Optimum level depth for two-step trap-assisted tunnelling, and its response to field, masses and gap

Result

A level lies at depth E_t below the conduction band edge of a semiconductor with gap E_g, in a uniform field of magnitude F. It generates an electron–hole pair in two steps. A valence electron tunnels onto the level (the hole step) and then into the conduction band (the electron step). The premises are:

• Both steps are elastic and cross triangular barriers; the potential of the trap does not lower them.
• Decay in the gap follows parabolic bands, with mass m_h for the hole step and m_e for the electron step.
• Each step has the rate ν exp(−S), where S is its WKB exponent and ν is one constant attempt rate.
• The valence band is full, the conduction band is empty, and generated carriers leave without recapture.

With q the elementary charge, the steady pair rate per trap is

g = ν/[exp(S_e) + exp(S_h)],
S_e = 4√(2m_e) E_t^(3/2)/(3ħqF),
S_h = 4√(2m_h) (E_g − E_t)^(3/2)/(3ħqF).   (1)

The two exponents take a common value S₀ at the balance depth E₀:

E₀ = xE_g,  x = m_h^(1/3)/[m_e^(1/3) + m_h^(1/3)],
S₀ = 4√(2m*) E_g^(3/2)/(3ħqF),  m*^(−1/3) = m_e^(−1/3) + m_h^(−1/3).   (2)

The rate has a single maximum, at a depth E_p that tends to E₀ as S₀ grows. To first order in the offset,

E_p − E₀ ≈ (2/3) E_g x(1 − x) ln(m_h/m_e)/(3S₀ + 1).   (3)

The maximum rate lies between ½ν exp(−S₀) and ν exp(−S₀). For equal masses E_p = E₀ = E_g/2, and S₀ is 2^(−3/2) times the exponent of a single triangular barrier of height E_g with the same mass.

A layer of width W with trap density N_t supplies the current density qN_tWg. An avalanche multiplication factor independent of E_t scales this current without moving its peak.

Proof

A triangular barrier of height U has length U/(qF). For a carrier of mass m its exponent is

S = (2/ħ) ∫ √[2m(U − qFz)] dz = 4√(2m) U^(3/2)/(3ħqF),

with z running from 0 to U/(qF). The level lies E_t below the conduction edge and E_g − E_t above the valence edge. These two heights give S_e and S_h.

Let f be the probability that the level holds an electron. In the steady state filling equals emptying, so g = ν(1 − f) exp(−S_h) = νf exp(−S_e). Hence

f = exp(S_e)/[exp(S_e) + exp(S_h)],

and (1) follows. Setting S_e = S_h gives m_e^(1/3) E_t = m_h^(1/3) (E_g − E_t), whose solution is E₀. Since x = (m*/m_e)^(1/3), the common exponent is S₀. For equal masses m, m* = m/8, which gives the factor 2^(−3/2).

The denominator of (1) is a convex function of E_t, falling at E_t = 0 and rising at E_t = E_g. It therefore has one minimum, where its derivative vanishes:

S_e − S_h = ½ ln[m_h(E_g − E_t)/(m_e E_t)].   (4)

Put E_t = E₀ + δ and u = δ/[E_g x(1 − x)]. To first order the left side is (3/2)S₀u and the right side is (1/3) ln(m_h/m_e) − u/2. Equating them gives (3). For equal masses δ = 0 solves (4) itself.

Because S_e rises and S_h falls with depth, at least one of them is S₀ or more at any depth. Thus g < ν exp(−S₀), while g(E₀) = ½ν exp(−S₀). This proves the bounds.

Question

A model of semi-insulating GaN has the gap E_g = 3.44 eV (300 K; compiled value, Wing 2021) and stands in a field of 3 MV/cm. Assume m_e = 0.2 m₀ and m_h = 1.0 m₀, where m₀ is the free electron mass, and assume ν = 10¹³ s⁻¹. Level A stands for an iron-related level, with an assumed depth of 0.6 eV. Level B is a comparison level placed at E₀. All numbers below belong to this model.

Equation (2) gives E₀ = 2.17 eV and S₀ = 32.6. The root of (4) lies 8.7 meV deeper, and (3) gives 8.7 meV for this offset. The rate at the peak is 1.03 times that at E₀.

Level A has S_e = 4.73, S_h = 109, f = 5.3 × 10⁻⁴⁶ and g = 4.7 × 10⁻³⁵ s⁻¹. Level B has f = ½ and g = 0.036 s⁻¹.

How do the two rates and the balance depth respond to each of these changes, made one at a time?

1. The field rises by 10 %.
2. Each level is made 0.1 eV deeper.
3. The hole mass rises by 10 %.
4. The electron mass rises by 10 %.
5. The gap narrows by 0.1 eV.

Except in change 2, both levels keep their depths below the conduction band edge.

Prediction by reasoning

Let g′ be the new rate and L = ln(g′/g). Dividing the two forms of (1) gives

L = −ln[f exp(ΔS_e) + (1 − f) exp(ΔS_h)],   (5)

where f is the occupation before the change. Level A is nearly empty and waits for the hole step, so L ≈ −ΔS_h. Level B weights the two steps equally. Slowing one step can lower its rate without limit, whereas speeding up one step cannot raise it by more than a factor of 2.

Differentiating the barrier exponent and (2) gives the first-order changes

ΔS/S ≈ ½ Δm/m + (3/2) ΔU/U − ΔF/F,   (6)

ΔE₀ ≈ x ΔE_g + (1/3) E_g x(1 − x)(Δm_h/m_h − Δm_e/m_e).   (7)

1. Stronger field. Both barriers shorten and both exponents fall by the same fraction. Both rates rise, and A gains more because its limiting exponent is larger: L ≈ +10.9 for A and +3.3 for B. The balance depth contains no field and stays fixed. The offset (3) grows, since S₀ falls.

2. Deeper level. The hole barrier shrinks and the electron barrier grows. Level A moves towards the optimum and gains, with L ≈ +5.8. For B, (6) gives ΔS_e ≈ +2.3 and ΔS_h ≈ −3.8. The first exceeds ln 2, so the electron term alone makes the bracket in (5) larger than 1. The rate falls, with L ≈ -1.6.

3. Heavier hole. The hole step slows and both rates fall: L ≈ -5.4 for A and -1.1 for B. Restoring the balance requires a lower hole barrier, so E₀ moves deeper, by about 27 meV.

4. Heavier electron. For A the faster step is slowed, and (5) gives the vanishingly small change L ≈ −f[exp(ΔS_e) − 1] = −1 × 10⁻⁴⁶. For B the two steps enter symmetrically, so the loss equals that in change 3, L ≈ -1.1. The balance depth moves towards the conduction band by about 27 meV.

5. Narrower gap. At fixed E_t the hole barrier falls by the same amount as in change 2, and the electron barrier is unchanged. Level A gains as before, L ≈ +5.8. Level B becomes limited by its electron step, and L ≈ +0.67 approaches the ceiling ln 2. The balance depth decreases by the fraction x of the change in gap.

Calculation

Evaluating (1) and (2) with the changed parameters, without linearising, gives:

Change | L for A | L for B | ΔE₀ (meV)
1. Stronger field | +9.91 | +2.96 | 0
2. Deeper level | +5.70 | -1.59 | 0
3. Heavier hole | -5.32 | -1.08 | +25.3
4. Heavier electron | 0 | -1.08 | -25.6
5. Narrower gap | +5.70 | +0.67 | -63.1

Every nonzero entry has the predicted sign, and its estimate agrees with it to about a tenth or better. At the stronger field the root of (4) lies 9.6 meV beyond E₀, compared with 8.7 meV before.

The stronger field multiplies the rate of A by 2.0 × 10⁴ and that of B by 19. Changes 2 and 5 both multiply the rate of A by 300, because they lower its limiting barrier equally. On B they act in opposite directions, with factors of 0.20 and 1.95, because change 2 also raises the electron barrier.

The rate has one sharp maximum next to E₀, with the hole step limiting it on the shallow side, where A lies, and the electron step on the deep side. The curves show (1) against depth at 3 MV/cm and in a field 10 % stronger, with the gap, masses and attempt rate held fixed. The stronger field lifts the rate at every depth, least near the peak, and leaves the position of the peak almost unchanged.

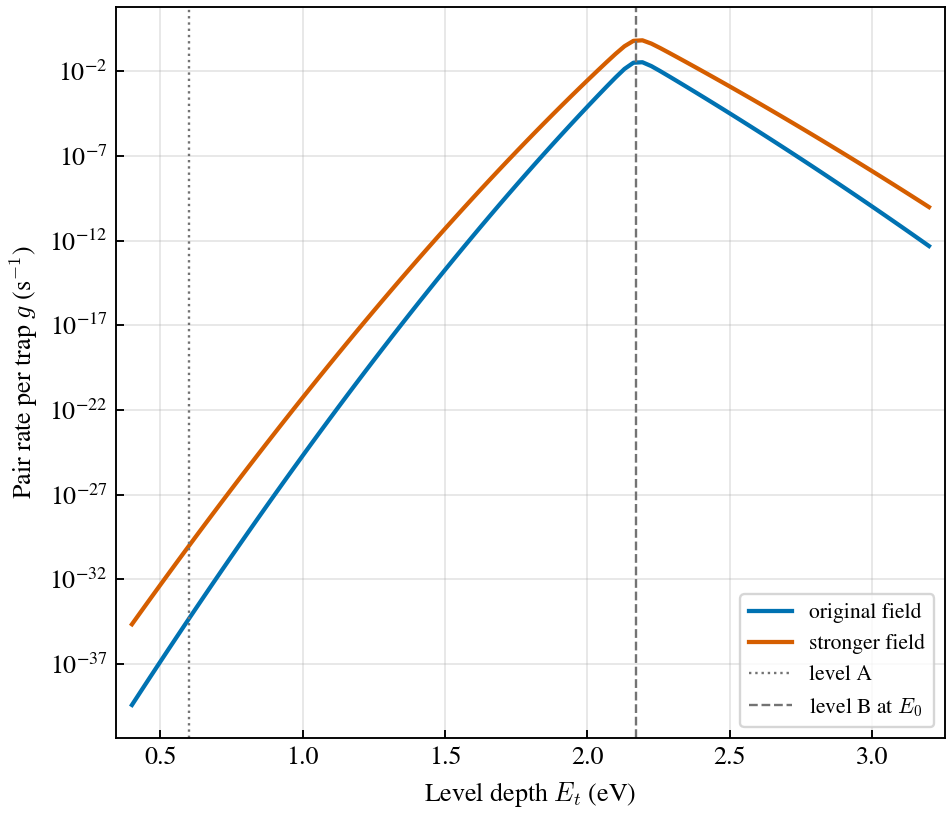

